\section*{Conventions}

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in $a_0$ and energies in $E_h$. Potentials are potential energies of an electron. $\rho$ is the electron density of both spins together, with equal density for each spin. $Z$ is the nuclear charge and $N$ the number of electrons.

\section*{1. Average over the Fermi sphere}

Premise: a uniform gas with plane waves filled up to $k_F=(3\pi^2\rho)^{1/3}$. A plane wave $k$ exchanges with filled states of its own spin:
\begin{equation}
V_x(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf k'|^2}
=-\frac{1}{\pi k}\int_0^{k_F}k'\ln\left|\frac{k+k'}{k-k'}\right|dk'.
\end{equation}
With $\eta=k/k_F$ the radial integral gives
\begin{equation}
V_x(k)=-\frac{k_F}{\pi}\left[1+\frac{1-\eta^2}{2\eta}\ln\frac{1+\eta}{1-\eta}\right],\qquad 0<\eta<1 .
\end{equation}
The weight of $\eta$ in the sphere is $3\eta^2\,d\eta$. Integration by parts gives
\begin{equation}
\int_0^1\eta\ln\frac{1+\eta}{1-\eta}\,d\eta=1,\qquad
\int_0^1\eta^3\ln\frac{1+\eta}{1-\eta}\,d\eta=\frac23 .
\end{equation}
The average of the bracket is therefore $1+\frac32\left(1-\frac23\right)=\frac32$. Since $k_F/\pi=(3\rho/\pi)^{1/3}$,
\begin{equation}
V_S=-\frac32\left(\frac{3\rho}{\pi}\right)^{1/3}.
\end{equation}
This is Slater's exchange potential. The local approximation inserts $\rho(\mathbf r)$ of the atom.

\section*{2. Variation of the energy: the factor 2/3}

Each pair is counted once, so the exchange energy is half the sum of the one-electron exchange terms:
\begin{equation}
E_x=\frac12\int\rho V_S\,d^3r=-\frac34\left(\frac3\pi\right)^{1/3}\int\rho^{4/3}\,d^3r .
\end{equation}
Its functional derivative is
\begin{equation}
\frac{\delta E_x}{\delta\rho}=\frac12\left(V_S+\rho\frac{dV_S}{d\rho}\right)=\frac12\cdot\frac43V_S=\frac23V_S=-\left(\frac{3\rho}{\pi}\right)^{1/3}.
\end{equation}
The same value follows from $V_x(k)$ in the limit $\eta\to1$, where the bracket tends to 1. The average describes the whole sphere. The derivative describes an electron added at its surface.

\section*{3. The tail}

Premises: a spherical atom or positive ion with $N>1$ and $Z\ge N$, whose density is finite at the nucleus and falls at large $r$ as a power of $r$ times $e^{-2\kappa r}$. Then $V_S$ falls as a power times $e^{-2\kappa r/3}$. The nucleus and all $N$ electrons leave
\begin{equation}
V(r)=-\frac Zr+V_H(r)+V_S(r)\;\longrightarrow\;-\frac{Z-N}{r},
\end{equation}
where $V_H$ is the direct potential of $\rho$. An outer electron does not repel itself. By Gauss's law the nucleus and the other $N-1$ electrons give it $-(Z-N+1)/r$. The local potential lacks one unit of charge in its tail.

The product $-rV$ starts at $Z$ and tends to $Z-N$, so it passes $Z-N+1$. Let $r_L$ be the outermost radius where it does. The Latter tail, as used by Herman and Skillman, is
\begin{equation}
V_L(r)=\begin{cases}V(r), & r<r_L,\\[2pt] -\dfrac{Z-N+1}{r}, & r\ge r_L.\end{cases}
\end{equation}

\section*{4. Smallest model: one pair, one radial function}

Take Bi$^+$ with $Z=$ 83 and $N=$ 82. The model treats 80 electrons as a point core, so the core charge is $Q=3$. Core--valence exchange and spin--orbit energy are left out, and the kinetic energy is nonrelativistic. The two remaining electrons fill the $6p_{1/2}$ level:
\begin{equation}
\phi_m=\frac{R(r)}{\sqrt{4\pi}}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_m,\qquad
R(r)=\sqrt{\tfrac43\zeta^5}\;r\,e^{-\zeta r},\qquad m=\pm\tfrac12 .
\end{equation}
The form of $R$ is assumed. It has $l=1$ and omits the four radial nodes of a $6p$ function. The exponent $\zeta$ is the single unknown.

Because $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, one has $\phi_m^\dagger\phi_{m'}=\delta_{mm'}R^2/4\pi$. Three facts follow.

\begin{itemize}
\item The density is spherical, $\rho=2R^2/4\pi$, with equal parts of both spins.
\item The direct potential of the pair is $2U$, where $U$ is the potential of the density $R^2/4\pi$.
\item The Fock exchange operator acts on $\phi_m$ as multiplication by $-U$. It removes the self-repulsion and nothing else.
\end{itemize}

With $x=\zeta r$, Gauss's law gives
\begin{equation}
U=\frac{1-e^{-2x}P(x)}{r},\qquad P(x)=1+\frac32x+x^2+\frac13x^3 .
\end{equation}
The Fock potential of the model is thus
\begin{equation}
V_F=-\frac Qr+2U-U=-\frac{Q-1+e^{-2x}P(x)}{r}.
\end{equation}
Its tail is $-(Q-1)/r=-2/r$, which equals $-(Z-N+1)/r$.

The local exchange potential of the same density is
\begin{equation}
V_S=-a\,\zeta\,x^{2/3}e^{-2x/3},\qquad a=\frac32\left(\frac{2}{\pi^2}\right)^{1/3}.
\end{equation}

\section*{5. Self-consistent exponents in closed form}

Per electron, the mean kinetic energy is $\zeta^2/2$ and the mean core attraction is $-Q\zeta/2$. The mean of $U$ is $j\zeta$ with
\begin{equation}
j=\frac43\left[\frac{3!}{2^4}-\frac{3!}{4^4}-\frac32\,\frac{4!}{4^5}-\frac{5!}{4^6}-\frac13\,\frac{6!}{4^7}\right],
\end{equation}
that is, $j=$ 0.3633. The mean of $V_S$ is $-c\,\zeta$ with
\begin{equation}
c=\frac43\,a\left(\frac38\right)^{17/3}\Gamma\!\left(\frac{17}{3}\right),
\end{equation}
that is, $c=$ 0.3110. For two electrons, $E_x=\frac12\int\rho V_S\,d^3r=-c\,\zeta$. The Fock exchange energy is $-j\zeta$, so the local energy is 0.856 times the Fock one at equal $\zeta$.

Self-consistency: freeze the potential built from $\zeta$, vary the exponent $\zeta'$ of the orbital, and require a stationary orbital energy at $\zeta'=\zeta$.

\begin{itemize}
\item Kinetic and core terms contribute $\zeta-Q/2$.
\item The mean of $U$ is symmetric in the two densities. Varying one of them gives half of the total derivative, $j/2$. The direct term $2U$ contributes $j$.
\item From section 2, $\int V_S\,(\partial\rho/\partial\zeta)\,d^3r=\frac32\,dE_x/d\zeta=-\frac32c$. One electron contributes $-\frac34c$.
\end{itemize}

For the exchange potential $\lambda V_S$ the condition and the level are
\begin{equation}
\zeta_\lambda=\frac Q2-j+\frac34\lambda c,\qquad
\varepsilon_\lambda=\frac{\zeta_\lambda^2}{2}-\frac{Q\zeta_\lambda}{2}+(2j-\lambda c)\,\zeta_\lambda .
\end{equation}
For Fock exchange they are
\begin{equation}
\zeta_F=\frac{Q-j}{2},\qquad
\varepsilon_F=\frac{\zeta_F^2}{2}-\frac{Q\zeta_F}{2}+j\zeta_F .
\end{equation}

The factor 2/3 can now be read off. The total energy of the pair with local exchange is
\begin{equation}
E(\zeta)=\zeta^2-(Q-2j+c)\,\zeta,
\end{equation}
with its minimum at $\zeta=(Q-2j+c)/2=\zeta_{2/3}$. The potential $\frac23V_S$ leads to this minimum. The full $V_S$ leads to $\zeta_1=\zeta_{2/3}+c/4$, where $E$ is higher by $c^2/16$, or 0.165 eV.

\section*{6. The crossing radius}

With the full $V_S$ the local potential is
\begin{equation}
V=-\frac{Q-2+g(x)}{r},\qquad g(x)=2e^{-2x}P(x)+a\,x^{5/3}e^{-2x/3}.
\end{equation}
It meets $-(Q-1)/r$ where $g(x)=1$. This condition contains neither $Q$ nor $\zeta$.

There is one crossing. Call the two terms of $g$ $A$ and $B$. Then
\begin{equation}
-A'=e^{-2x}\left(1+2x+2x^2+\tfrac43x^3\right),\qquad
B'=\frac a3\,x^{2/3}(5-2x)\,e^{-2x/3}.
\end{equation}
The derivative of $-A'$ is $-\frac83x^3e^{-2x}$, so $-A'$ falls with $x$ and is least at the right end of any interval. For $0\le x\le1$, $B'\le\frac53a\,e^{-2/3}$. For $1\le x\le\frac52$, $B'$ falls and is greatest at the left end. These bounds give $-A'>B'$ on each of $[0,1]$, $[1,\frac32]$, $[\frac32,2]$ and $[2,\frac52]$. Beyond $\frac52$, $B'\le0$. Hence $g$ falls steadily from 2 to 0 and equals 1 once, at $x_L=$ 2.443.

The products $-rV$ at fixed $x$ are:

\begin{center}
\begin{tabular}{lccc}
$x$ & Fock & local, full $V_S$ & with Latter tail\\ \hline
2 & 2.20 & 2.13 & 2.13\\
4 & 2.01 & 1.65 & 2\\
8 & 2.00 & 1.14 & 2
\end{tabular}
\end{center}

The local column tends to $Z-N=1$. The other two columns tend to $Z-N+1=2$.

The product $-rV$ is plotted against $x=\zeta r$ for the three potentials, with the core charge fixed at $Q=$ 3. The local curves with and without the Latter tail coincide up to $x_L=$ 2.443. Beyond it the tail stays level, where the Fock curve also settles, while the uncorrected curve sinks towards a value one unit lower.

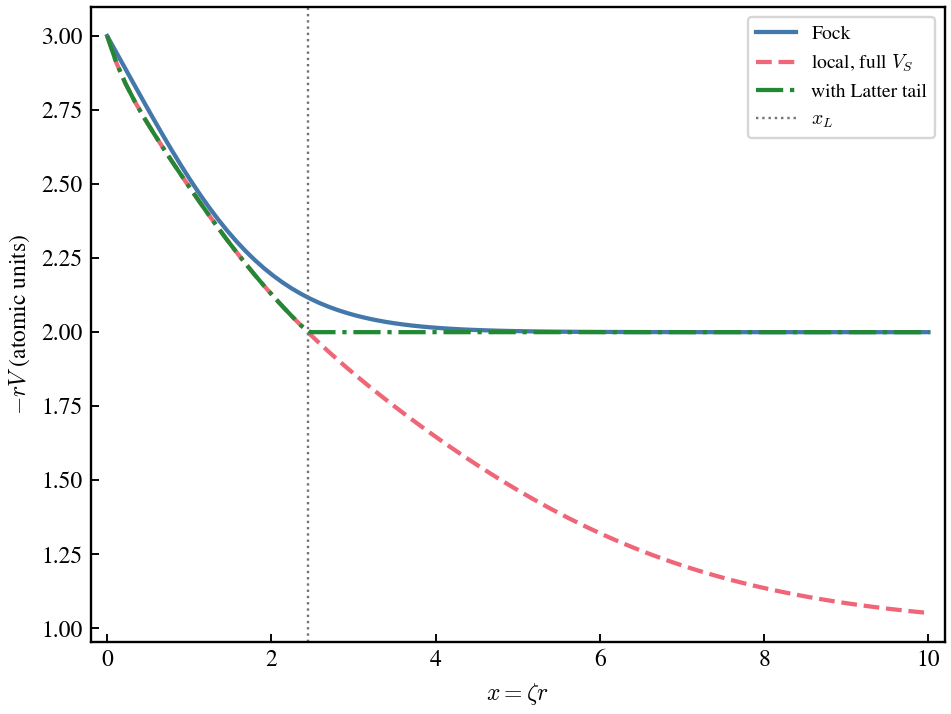

\section*{7. Self-consistency with the tail}

For $x>x_L$ the tail adds $V_L-V=-\zeta\,[1-g(x)]/x$. Define
\begin{equation}
w(x)=\frac43x^3e^{-2x}\,[1-g(x)],\qquad
s_0=\int_{x_L}^\infty w\,dx,\qquad
s_1=\int_{x_L}^\infty(5-2x)\,w\,dx .
\end{equation}
The factor $5-2x$ comes from $\partial(R^2)/\partial\zeta=R^2(5-2x)/\zeta$. The added potential contributes $-s_1$ to the stationarity condition and $-s_0\zeta$ to the level:
\begin{equation}
\zeta_L=\zeta_1+s_1,\qquad
\varepsilon_L=\frac{\zeta_L^2}{2}-\frac{Q\zeta_L}{2}+(2j-c-s_0)\,\zeta_L .
\end{equation}
The crossing radius is $r_L=x_L/\zeta_L=$ 1.89 $a_0$, or 0.998 \AA.

\begin{center}
\begin{tabular}{lccc}
Exchange & $\zeta$ & $-\varepsilon$ ($E_h$) & $-\varepsilon$ (eV)\\ \hline
Fock & 1.318 & 0.6296 & 17.13\\
$\frac23V_S$, no tail & 1.292 & 0.4325 & 11.77\\
$V_S$, no tail & 1.370 & 0.5473 & 14.89\\
$V_S$ with Latter tail & 1.296 & 0.6005 & 16.34
\end{tabular}
\end{center}

These are levels of the model pair, not of the real ion. The tail lowers the Slater level and leaves it above the Fock level of the model.

\section*{8. Model against general statement}

\begin{itemize}
\item Factor 2/3: the general derivative is $\delta E_x/\delta\rho=\frac23V_S$. In the model, $\frac23V_S$ gives the exponent that minimises $E(\zeta)$, and $V_S$ misses it by $c/4$.
\item Missing charge: the general local tail is $-(Z-N)/r$. In the model it is $-(Q-2)/r$, and Fock exchange restores $-(Q-1)/r$ by cancelling one $U$.
\item Latter tail: the general rule replaces $V$ beyond the outermost crossing. In the model there is one crossing, at a value of $\zeta r$ that is the same for every core charge $Q$ and exponent $\zeta$.
\end{itemize}